# Sensitivity ceiling of the three-transistor pixel

**Question.** A pixel of 2 µm pitch has a sense node dominated by gate and wiring capacitance. One quantity is changed at a time: diode size, gate and wiring capacitance, area capacitance, diode shape, photocurrent density. Which way does the signal slope move, and by how much?

## Premises and result

- The photodiode is connected directly to the gate of the source follower. After reset the node floats, and the photocurrent discharges it.
- $J$: collected photocurrent per unit photodiode area, uniform over the diode. Dark current is set to zero.
- $A$, $P$: area and perimeter of the diode. $C_a$, $C_p$: capacitance per area and per perimeter length. $C_g$: gate and wiring capacitance, independent of $A$ and $P$.
- All capacitances are positive and independent of voltage.
- $S$: magnitude of $dV/dt$ at the diode node, before the source follower.

Charge balance gives $C\,S = JA$, hence

$$S=\frac{JA}{C},\qquad C=C_aA+C_pP+C_g .$$

Since $C>C_aA$,

$$S<S_{\max}=\frac{J}{C_a}.$$

For a square diode of side $a$, $A=a^2$ and $P=4a$, so

$$\frac{dS}{da}=\frac{2Ja\,(2C_pa+C_g)}{C^2}>0,\qquad \lim_{a\to\infty}S=\frac{J}{C_a}.$$

The slope rises with area at fixed shape and approaches the ceiling from below.

**Capacitance shares.** Define

$$f_a=\frac{C_aA}{C},\quad f_p=\frac{C_pP}{C},\quad f_g=\frac{C_g}{C},\qquad f_a+f_p+f_g=1 .$$

Then $S/S_{\max}=f_a$: the area share is the fraction of the ceiling reached. "Gate and wiring dominate" means $f_g>1/2$, so $f_a<1/2$ and $f_p<1/2$.

**Two response rules.**

1. One capacitance term with share $f$ is multiplied by $r$, at fixed $J$ and $A$:
$$\frac{S'}{S}=\frac{1}{1+(r-1)f}.$$
2. The side of the square is multiplied by $k$:
$$\frac{S'}{S}=\frac{k^2}{f_ak^2+f_pk+f_g}.$$

## Starting point

Model pixel with assumed parameters: square diode of side 1.2 µm, $C_a$ = 0.3 fF/µm², $C_p$ = 0.1 fF/µm, $C_g$ = 1.5 fF, $J$ = 0.01 A/m². All numbers below belong to this model.

- Total capacitance: $C$ = 2.41 fF.
- Shares: $f_a$ = 0.179, $f_p$ = 0.199, $f_g$ = 0.622. The condition $f_g>1/2$ is met.
- Slope: $S$ = 5.97 V/s. Ceiling: $S_{\max}$ = 33.3 V/s.

## Prediction by reasoning

The bounds here use $f_g>1/2$ and the size of the change, but not the individual shares.

**Change 1: side raised to 1.5 µm.** Photocurrent grows by $k^2$. Capacitance grows by less, because $C_g$ stays fixed. The slope rises. For $k>1$,

$$1<f_ak^2+f_pk+f_g<(1-f_g)k^2+f_g<\frac{k^2+1}{2},$$

so

$$\frac{2k^2}{1+k^2}<\frac{S'}{S}<k^2 .$$

With $k$ = 1.25, the factor lies between 1.22 and 1.56.

**Change 2: $C_g$ lowered to 1 fF.** The same current discharges a smaller capacitance. The slope rises; the ceiling, which does not contain $C_g$, stays. Rule 1 with $1/2<f_g<1$ and $r<1$ gives

$$\frac{2}{1+r}<\frac{S'}{S}<\frac1r .$$

With $r$ = 0.667, the factor lies between 1.20 and 1.50.

**Change 3: $C_a$ doubled to 0.6 fF/µm².** The ceiling halves. The slope also falls, but only the area term $C_aA$ of the capacitance doubles. From $0<f_a<1/2$,

$$\frac23<\frac{S'}{S}=\frac{1}{1+f_a}<1 .$$

The slope loses less than one third while the ceiling loses one half.

**Change 4: same area, rectangular diode with long side 1.8 µm.** For a rectangle with one side $l$ and area $a^2$,

$$P'-P=2\left(l+\frac{a^2}{l}\right)-4a=\frac{2(l-a)^2}{l}>0\quad(l\ne a).$$

The perimeter grows, so the slope falls at unchanged $A$, $J$ and ceiling. With $r=P'/P$ = 1.08 and $f_p<1/2$, the factor lies between $2/(1+r)$ = 0.960 and 1.

**Change 5: $J$ halved to 0.005 A/m².** Slope and ceiling are both proportional to $J$. Both halve, and $S/S_{\max}$ stays.

## Calculation

The conversion gain at the node is $G=q/C$ per electron, with $q$ the elementary charge.

| Case | $C$ (fF) | $S$ (V/s) | $S'/S$ | $S/S_{\max}$ | $G$ (µV) |
|---|---|---|---|---|---|
| Start | 2.41 | 5.97 | 1 | 0.179 | 66.4 |
| 1: larger side | 2.77 | 8.11 | 1.36 | 0.243 | 57.7 |
| 2: smaller $C_g$ | 1.91 | 7.53 | 1.26 | 0.226 | 83.8 |
| 3: doubled $C_a$ | 2.84 | 5.06 | 0.848 | 0.304 | 56.3 |
| 4: rectangle | 2.45 | 5.87 | 0.984 | 0.176 | 65.3 |
| 5: halved $J$ | 2.41 | 2.99 | 0.500 | 0.179 | 66.4 |

Every factor has the predicted sign and lies within its bounds.

**Readings from the table.**

- Change 1 raises the slope and lowers the conversion gain. The larger diode collects more electrons per second, and each electron moves the node by less. Change 2 raises both, since $A$ is fixed.
- Change 3 raises $S/S_{\max}$ although $S$ falls. The ceiling drops by the larger factor. A higher fraction of the ceiling is therefore no proof of a higher slope.

## How close can this pixel come to the ceiling?

Half the ceiling means $f_a=1/2$, or $C_aa^2=4C_pa+C_g$. The positive root is

$$a_{1/2}=\frac{2C_p+\sqrt{4C_p^2+C_aC_g}}{C_a}.$$

With the starting capacitances, $a_{1/2}$ = 3 µm. This exceeds the pitch. Since $S$ rises with $a$, no square diode aligned with the pixel and contained in it reaches half the ceiling at these capacitances. Even a diode filling the whole pixel reaches a fraction of 0.343.

The side $a$ of the square diode is varied in the plot of $S/S_{\max}$, with $C_a$ = 0.3 fF/µm², $C_p$ = 0.1 fF/µm and $C_g$ = 1.5 fF held fixed. The curve rises throughout, but it crosses half the ceiling only to the right of the line marking the pixel pitch of 2 µm.

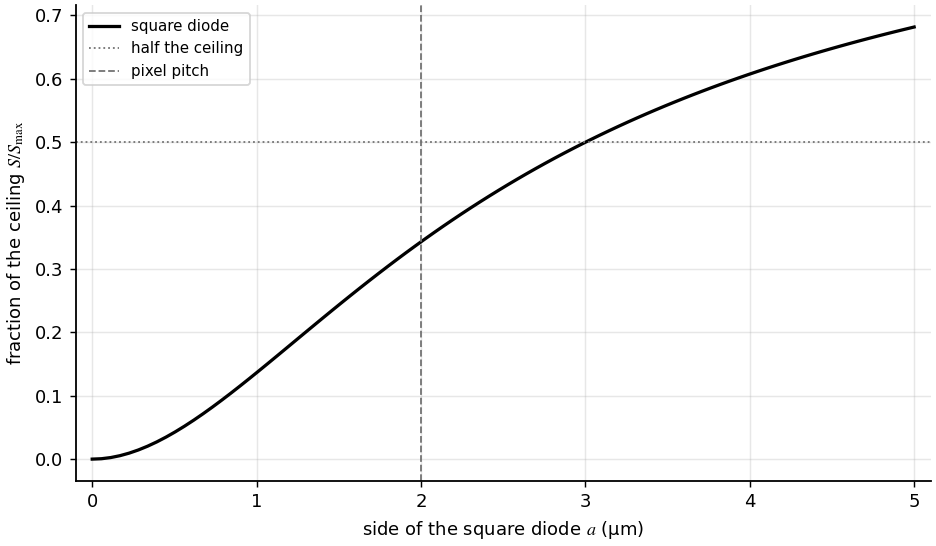

For small changes of side, the logarithmic response is

$$\frac{d\ln S}{d\ln a}=2f_g+f_p .$$

It lies between 1 and 2 when $f_g>1/2$. At the starting point it is 1.44: to first order, a side longer by 1 % gives a slope higher by 1.44 %.

**Answer.** The slope rises with a larger diode of the same shape and with smaller $C_g$. It falls with larger $C_a$, with a longer perimeter at fixed area, and with smaller $J$. In changes 1 to 4 the factor $S'/S$ follows from the starting capacitance shares and the factor by which the side or the capacitance term is multiplied; in change 5 it equals the factor by which $J$ is multiplied. The ceiling $J/C_a$ moves in changes 3 and 5, and stays in the other three.